# Lifetime of a ring oscillator that tolerates two spots per transistor

**Problem.** A ring oscillator has 41 stages. In the model, one transistor per stage collects breakdown spots, and these $N$ transistors are equal. Spots fall independently and at random, so their number on the whole oscillator is Poisson distributed with mean

$$X(t)=\left(\frac{t}{\tau}\right)^{\beta}.$$

The assumed parameters are $\beta=$ 1.2 and $\tau=$ 10⁷ s. Each transistor tolerates two spots, and the oscillator fails when any transistor receives its third. Find the time $t_p$ at which the failure probability reaches $p=$ 10⁻⁴.

**Convention.** $m=X/N$ is the mean number of spots per transistor, and $k$ is the number of spots that makes a transistor fail. Here $k=3$.

## Attempt A: wrong

*This attempt contains an error, and its answer is wrong.*

A single transistor has failed with probability

$$F_1=1-e^{-m}\left(1+m+\frac{m^2}{2}\right).$$

Setting $F_1=p$ gives $m_1=$ 0.0862. Since $m=(t/\tau)^\beta/N$, one transistor reaches this probability at

$$t_1=\tau\,(N m_1)^{1/\beta},$$

which is 2.86 × 10⁷ s. The oscillator has $N$ times the area of one transistor, so Weibull area scaling gives

$$t_p=t_1\,N^{-1/\beta}. \tag{A}$$

**Wrong answer:** $t_p=$ 1.30 × 10⁶ s.

## The symptom

Put the answer back into the problem. At that time the mean per transistor is $m_1/N=$ 0.00210. The oscillator survives if all $N$ independent transistors survive, so its failure probability is

$$1-(1-F_1)^N,$$

evaluated at this mean. The result is 6.34 × 10⁻⁸, not the required 10⁻⁴. It is too small by a factor of 1580.

## The faulty line

Line (A) is at fault. Independence gives

$$-\ln(1-F)=-N\ln(1-F_1).$$

If the first spot were fatal, $-\ln(1-F_1)$ would equal $m$, which is proportional to $t^\beta$. A factor $N$ in area would then be offset by a factor $N^{-1/\beta}$ in time. For the third spot, however,

$$-\ln(1-F_1)=m-\ln\left(1+m+\frac{m^2}{2}\right)=\frac{m^3}{6}+O(m^4).$$

The early Weibull slope is therefore $3\beta$, not $\beta$. Line (A) combines the probability of a third spot with the area scaling of a first spot.

## Mended derivation

Each spot lands on any of the $N$ equal transistors with equal probability. The counts on the transistors are then independent Poisson variables of mean $m=X/N$. A transistor survives with fewer than $k$ spots, which has the probability

$$Q_k(m)=e^{-m}\sum_{i=0}^{k-1}\frac{m^i}{i!}.$$

All $N$ transistors must survive, hence

$$\boxed{F=1-\left[e^{-X/N}\sum_{i=0}^{k-1}\frac{(X/N)^i}{i!}\right]^N}$$

For early times, differentiate $Q_k$. Neighbouring terms of the sum cancel and leave

$$\frac{dQ_k}{dm}=-\frac{e^{-m}m^{k-1}}{(k-1)!}.$$

With $Q_k(0)=1$, integration gives

$$1-Q_k=\int_0^m\frac{e^{-u}u^{k-1}}{(k-1)!}\,du=\frac{m^k}{k!}+O(m^{k+1}).$$

At fixed $N$ and $X\to0$, the failure probabilities of the transistors add to leading order:

$$F\simeq N\,\frac{(X/N)^k}{k!}=\frac{X^k}{k!\,N^{k-1}}.$$

Since $X^k\propto t^{k\beta}$, the early slope is $k\beta$.

For $k=3$, solving the boxed equation for $F=p$ gives $m_p=$ 0.0246 and $X=Nm_p=$ 1.01. Therefore

$$t_p=\tau\,(N m_p)^{1/\beta}.$$

**Correct answer:** $t_p=$ 1.01 × 10⁷ s.

The early-time formula, solved for time, reads

$$t_p\simeq\tau\left(k!\,N^{k-1}p\right)^{1/(k\beta)}$$

and gives 1.00 × 10⁷ s.

## Size of the error

The wrong lifetime is too short by a factor of

$$\frac{t_p^{\text{correct}}}{t_p^{\text{wrong}}}=\left(\frac{N m_p}{m_1}\right)^{1/\beta},$$

which is 7.77. The leading-order means $m_1\simeq(k!\,p)^{1/k}$ and $m_p\simeq(k!\,p/N)^{1/k}$ turn this factor into

$$N^{(k-1)/(k\beta)},$$

which is 7.87 here. For $k=1$ the exponent vanishes, and line (A) is then correct. For $k=3$ the early-time area scaling is

$$t_p\simeq t_1\,N^{-1/(3\beta)}.$$

At low failure probabilities the two curves run nearly parallel, but the one from line (A) lies at earlier times and crosses the required $p$ too soon by the factor 7.77. Plotted against time are the boxed $F$ for $k=3$ and the result of applying line (A) at every failure probability, which amounts to $F_1$ evaluated at $m=X$. Both are drawn for $N=$ 41, $\beta=$ 1.2 and $\tau=$ 10⁷ s.

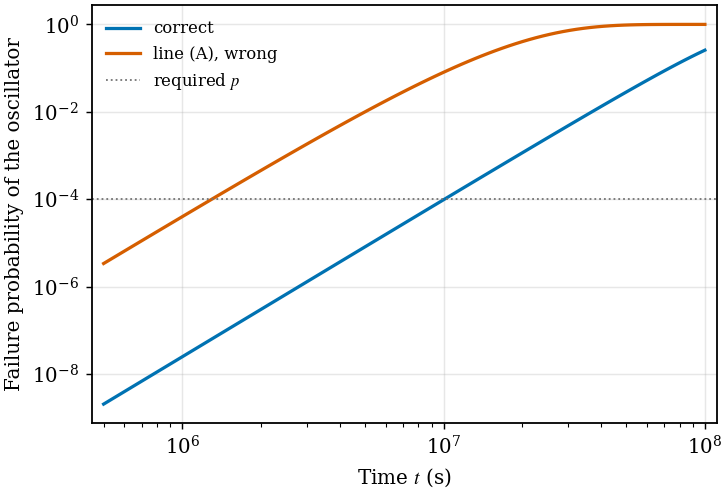

